# Drive-in moments when the diffusivity depends on concentration

## Statement

Let $x\ge 0$ be depth below a sealed surface, $C(x,t)$ the dopant concentration, $Q=\int_0^\infty C\,dx$ the dose, and $\langle x^n\rangle=Q^{-1}\int_0^\infty x^nC\,dx$. Moments are taken about the surface, so $\langle x^2\rangle$ is not the variance. The wafer is deep: $C$ and its flux vanish at large $x$ faster than any power of $x$.

For constant diffusivity $D$ and any initial profile with finite moments,

$$\langle x^2\rangle_t=\langle x^2\rangle_0+2Dt,\qquad \frac{d\langle x\rangle}{dt}=\frac{D\,C(0,t)}{Q}.$$

The assumption examined here is constant $D$. Replace it by the model

$$D(C)=D_0\left(1+\frac{C}{C_r}\right),\qquad C_r>0 .$$

For a box of concentration $C_0$ between the surface and depth $w$, put $\varepsilon=C_0/C_r$ and $\tau=D_0t/w^2$. At fixed $\tau$, to first order in $\varepsilon$,

$$\langle x^2\rangle_t=\frac{w^2}{3}+2D_0t\left[1+\frac{\varepsilon}{2}\,\bar S(\tau)\right],\qquad \bar S(\tau)=\frac1\tau\int_0^\tau S(u)\,du,$$

$$S(u)=\operatorname{erf}\frac{1}{\sqrt{2u}}-\sqrt{\frac{2u}{\pi}}\left(1-e^{-1/(2u)}\right).$$

The fractional correction to the growth lies between $0$ and $\varepsilon/2$.

## Size for an arsenic-doped epitaxial box

Consider a model silicon layer with arsenic at 2 × 10¹⁸ cm⁻³ from the surface to 100 nm, above an arsenic-free substrate, annealed for 7200 s. The assumed parameters are $D_0=$ 10⁻¹⁵ cm²/s and $C_r=$ 2 × 10¹⁹ cm⁻³. They give $\varepsilon=$ 0.100, $\tau=$ 0.0720 and $\bar S=$ 0.857.

| Quantity | Value |
|---|---|
| Constant-$D$ growth, $2D_0t$ | 1440 nm² |
| First correction, $\varepsilon D_0t\,\bar S$ | 61.7 nm² |
| Correction relative to $2D_0t$ | 4.29 % |
| Root-mean-square depth, constant $D$ | 69.09 nm |
| Root-mean-square depth, corrected | 69.53 nm |

In this model, dividing the growth of $\langle x^2\rangle$ by $2t$ gives a diffusivity that exceeds $D_0$ by the percentage in the third row.

## Proof

**Where constant $D$ enters.** The diffusion equation is $\partial_tC=\partial_x(D\,\partial_xC)$, with zero flux at $x=0$. The dose is therefore constant. For $t>0$, one integration by parts gives

$$Q\frac{d\langle x^2\rangle}{dt}=-2\int_0^\infty xD\,\partial_xC\,dx .$$

If $D$ is constant, it leaves the integral, and a second integration by parts gives $2DQ$. This is the step that uses the assumption.

**Dropping it.** Define

$$\Phi(C)=\int_0^C D(C')\,dC'=D_0\left(C+\frac{C^2}{2C_r}\right).$$

Then $D\,\partial_xC=\partial_x\Phi$, and the second integration by parts gives

$$\frac{d\langle x^2\rangle}{dt}=\frac2Q\int_0^\infty\Phi\,dx=2D_0\left[1+\frac{1}{2C_rQ}\int_0^\infty C^2dx\right].$$

The same steps with weight $x$ give

$$\frac{d\langle x\rangle}{dt}=\frac{\Phi(C(0,t))}{Q}=\frac{D_0C(0,t)}{Q}\left[1+\frac{C(0,t)}{2C_r}\right].$$

Both laws hold for the model without expansion in $\varepsilon$. The second contains the actual surface concentration, which itself depends on $\varepsilon$.

**Bounds.** Multiplying the diffusion equation by $2C$ and integrating gives

$$\frac{d}{dt}\int_0^\infty C^2dx=-2\int_0^\infty D(\partial_xC)^2dx\le0 .$$

For the box, $\int C^2dx$ starts at $C_0^2w$ and $Q=C_0w$. The second term in the bracket for $\langle x^2\rangle$ thus lies between $0$ and $\varepsilon/2$ at all times, and so does its time average.

**First order.** The term containing $\int C^2dx$ already carries a factor $\varepsilon$. The constant-$D_0$ profile therefore suffices in it, and the remainder is of order $\varepsilon^2$. Reflect this profile evenly about the sealed surface. It becomes a box of width $2w$ convolved with a Gaussian of variance $2D_0t$.

In the integral of its square, two source points a distance $s$ apart contribute a Gaussian in $s$ of variance $4D_0t$. Separations $s$ have weight $2w-|s|$. Halving the full-line integral and setting $s=2wz$ gives

$$\frac{1}{C_0^2w}\int_0^\infty C^2dx=\int_{-1}^{1}(1-|z|)\frac{e^{-z^2/(2\tau)}}{\sqrt{2\pi\tau}}\,dz=S(\tau).$$

Evaluating the integral yields the stated $S$. Integrating the rate over time, from $\langle x^2\rangle_0=w^2/3$, yields the stated moment.

**Short-time form.** Extending the weight $1-|z|$ to the whole line adds negative contributions alone. Since the Gaussian mean of $|z|$ is $\sqrt{2\tau/\pi}$, it follows that $S(\tau)\ge1-\sqrt{2\tau/\pi}$, and averaging over time gives

$$1-\frac23\sqrt{\frac{2\tau}{\pi}}\le\bar S(\tau)\le1 .$$

For the layer above, the lower bound agrees with $\bar S$ to within one part in a thousand. The correction can then be written

$$\varepsilon D_0t\left(1-\frac23\sqrt{\frac{2D_0t}{\pi w^2}}\right).$$

The full $\bar S(\tau)$ is compared with its short-time lower bound as a function of $\tau$; neither curve depends on $\varepsilon$. The two are indistinguishable at the layer's $\tau=$ 0.0720, but by $\tau=1$ the bound has fallen to 0.47 while $\bar S$ is still 0.53. At longer times the short-time form therefore underestimates the first-order correction.

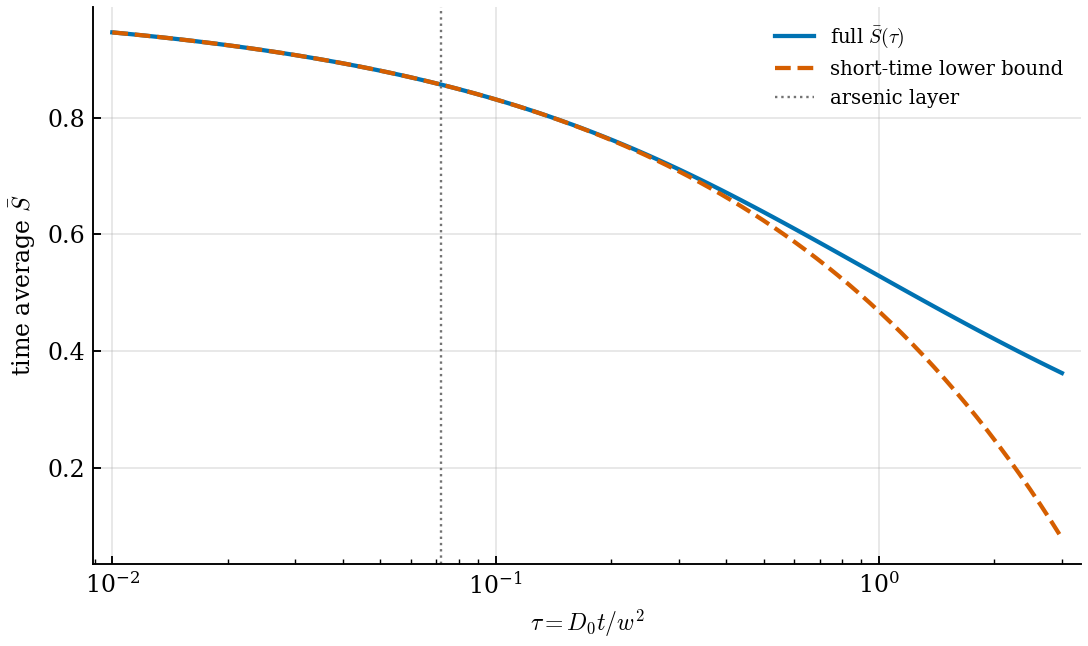

